# Capacitance matching at fixed drain current: the square-law assumption

**Result examined.** External capacitance $C$, gate capacitance $C_g$, white noise, fixed total drain current $I$, fixed channel length $L$:

$$C_g=\frac{C}{3}.$$

**Assumption examined.** The input transistor obeys the square law of strong inversion.

## 1. Where it enters

- $C$ is all capacitance at the input node except that of the gate. In the two-chip gyroscope, $C=$ 5 pF.
- A gate-voltage noise $S_V$ is equivalent to a charge noise $S_Q=(C+C_g)^2S_V$. Spectral densities are one-sided.
- Channel thermal noise: $S_V=4k_BT\gamma/g_m$.
- Square law: $g_m\propto\sqrt{WI}$, $C_g\propto W$, $\gamma$ constant. Hence, at fixed $I$,

$$S_Q\propto\frac{(C+C_g)^2}{\sqrt{C_g}},\qquad \frac{2}{C+C_g}=\frac{1}{2C_g}\;\Rightarrow\; C_g=\frac C3 .$$

Two sister results do not use the square law:

- Fixed current *density*: the inversion level is fixed, so $g_m\propto W\propto C_g$. Then $S_Q\propto(C+C_g)^2/C_g$ and $C_g=C$.
- Flicker noise with $S_V\propto 1/(fC_g)$: the same function of $C_g$, so again $C_g=C$.

At fixed total current, widening the transistor lowers its current density. The inversion level falls along the very path on which the optimum is sought.

## 2. Model without the square law

Premises: long n-channel in saturation, constant mobility $\mu$, quasi-static charge, body charge independent of gate voltage, no overlap capacitance, channel thermal noise alone, drain at ac ground.

Let $U_T=k_BT/e$. Write the local inversion charge per area as $2C_{ox}'U_T\,p$, with $C_{ox}'$ the oxide capacitance per area. It is proportional to $C_{ox}'(V_G-\psi)$ up to a constant offset in $V_G$, and to $e^{(\psi-V)/U_T}$, where $\psi$ is the surface potential and $V$ the channel quasi-Fermi voltage. Eliminating $\psi$:

$$2p+\ln p=\frac{V_G-V_T-V}{U_T}.$$

Let $p=q$ at the source and $p=0$ at the drain.

**Current.** Drift plus diffusion is $I=\mu W\,(2C_{ox}'U_Tp)\,dV/dx$. With $dV=-U_T(2+1/p)\,dp$, integration along the channel gives

$$I=I_s(q^2+q),\qquad I_s=2\mu C_{ox}'\frac WL U_T^2 .$$

**Transconductance.** At fixed source voltage $dq/dV_G=q/[U_T(2q+1)]$, so

$$g_m=\frac{I_sq}{U_T}=\frac{I}{U_T(1+q)} .$$

**Mean charge.**

$$\bar p=\frac{\int_0^q p(2p+1)\,dp}{q^2+q}=\frac{q(4q+3)}{6(q+1)} .$$

**Noise.** The drain noise is $4k_BT\mu Q/L^2$ with total charge $Q=2WLC_{ox}'U_T\bar p$. Thus $\gamma=\bar p/q$ and

$$S_V=\frac{4k_BTU_T}{I}\,\frac{4q+3}{6}.$$

**Gate capacitance.** $C_g=dQ/dV_G$ gives

$$C_g=WLC_{ox}'\,\frac{q(2q+3)}{3(q+1)^2}.$$

**Fixed current.** The current law ties width to $q$:

$$WLC_{ox}'=\frac{K}{q(q+1)},\qquad K=\frac{IL^2}{2\mu U_T^2},\qquad C_g=\frac{K(2q+3)}{3(q+1)^3}.$$

Keeping the highest powers of $q$ returns $C_g=\tfrac23WLC_{ox}'$, $\gamma=\tfrac23$ and the square law.

## 3. The optimum for any inversion level

Differentiate $\ln S_Q=2\ln(C+C_g)+\ln(4q+3)+\text{const}$:

$$\frac{d\ln S_Q}{dq}=\frac{2\left[2(q+1)^4C-K(4q^2+10q+5)\right]}{(4q+3)(q+1)^4(C+C_g)} .$$

The zero lies at

$$\frac KC=\frac{2(q+1)^4}{4q^2+10q+5}.$$

The right side rises steadily from $2/5$ at $q=0$. So for $K/C>2/5$ there is one zero, where the slope turns from negative to positive: a minimum. Inserting it into $C_g$:

$$\boxed{\frac{C_g}{C}=\frac13\left(1+\frac{1}{4q^2+10q+5}\right)}$$

The ratio stays between $1/3$ and $2/5$ at every such minimum.

## 4. First correction

Let $q_0=\sqrt{2}\,\sqrt{K/C}$, the square-law value of $q$ at the optimum. For large $q_0$ the zero condition gives $q=q_0-\tfrac34+O(1/q_0)$. Then

$$\frac{C_g}{C}\simeq\frac13\left(1+\frac{C}{8K}\right),\qquad
WLC_{ox}'\simeq\frac C2\left(1+\frac1{2q_0}\right).$$

- The capacitance match shifts at order $1/q_0^2$.
- The width shifts at order $1/q_0$.

**Why the match has no $1/q_0$ term.** Put $u=q+\tfrac34$. Then $S_V\propto u$ and

$$C_g=\frac{2K}{3u^2}\left(1-\frac{3}{(4u)^2}+\dots\right).$$

To first order in $1/u$ this is the square-law relation between noise and capacitance, with $u$ in place of $q$. The minimum noise inherits the cancellation. At the optimum $C_g/(C+C_g)\simeq1/4$, so lowering $C_g$ by the fraction $3/(4u)^2$ at fixed $u$ changes $S_Q$ by half that fraction:

$$\frac{S_Q}{S_{Q,0}}\simeq1-\frac{3}{2(4q_0)^2},\qquad S_{Q,0}=\left(\frac{4C}{3}\right)^2\frac{4k_BTU_T}{I}\,\frac{2q_0}{3}.$$

**A trap.** Correct $g_m$ alone, keeping $C_g=\tfrac23WLC_{ox}'$ and $\gamma=\tfrac23$. Minimising $(C+C_g)^2(1+q)$ with $C_g=\tfrac23K/[q(q+1)]$ then gives $C_g/C=q/(3q+2)$. Relative to $1/3$, this has a first-order shift $-2/(3q)$, of the wrong sign. The changes in $g_m$, $\gamma$ and $C_g$ must be taken together.

## 5. Size in the gyroscope

Temperature 300 K. Assumed model parameters: $I=$ 1 mA, $L=$ 1 µm, $\mu=$ 400 cm²/(V s). They give $K=$ 18.7 pF, $K/C=$ 3.74 and $q_0=$ 2.74. The zero condition gives $q=$ 1.92.

| At the optimum | Square law | With first correction | Full model |
|---|---|---|---|
| $C_g$ (pF) | 1.67 | 1.72 | 1.71 |
| $WLC_{ox}'$ (pF) | 2.50 | 2.96 | 3.33 |
| $\sqrt{S_Q}/e$ (Hz$^{-1/2}$) | 0.03677 | 0.03654 | 0.03658 |

- **Match:** the first correction raises $C_g$ by 3.3 %; the full model raises it by 2.6 %.
- **Width:** the first correction is 18 %; the full shift is 33 %.
- **Cost of ignoring it:** a transistor drawn to the square-law width, $WLC_{ox}'=C/2$, has 1.1 % more noise power $S_Q$ than the full optimum.

**Limit on current.** The condition $K/C>2/5$ reads

$$I>\frac{4\mu U_T^2C}{5L^2},$$

here 0.107 mA. At or below this current $dS_Q/dq>0$ for all $q>0$. Widening then lowers the model's noise without end, and no finite width is optimal.

The optimum width climbs ever more steeply above its square-law value as the current falls. The figure shows this width and the matched $C_g$, each divided by its square-law value, against $I$ at fixed $C=$ 5 pF, $L=$ 1 µm, $\mu=$ 400 cm²/(V s) and $T=$ 300 K. The match departs far less from the square law than the width does, and the first correction to the width falls increasingly short of the full model at low current.

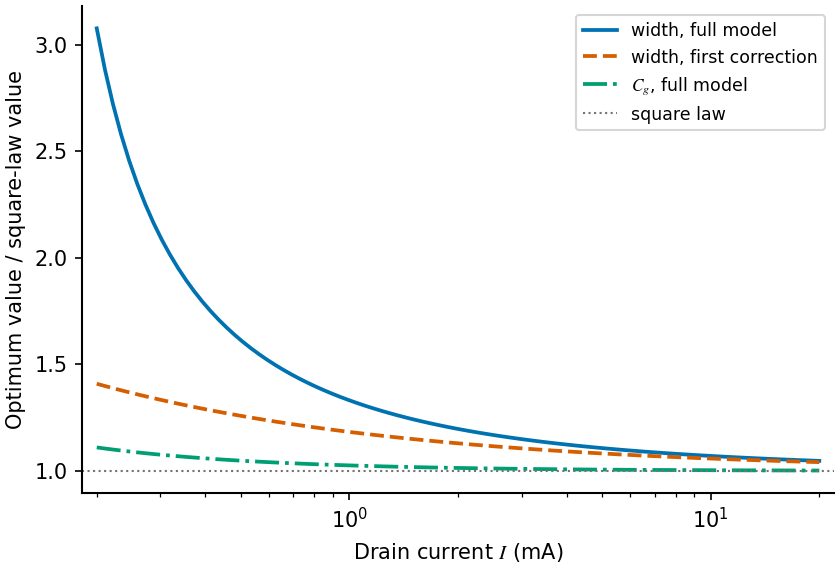

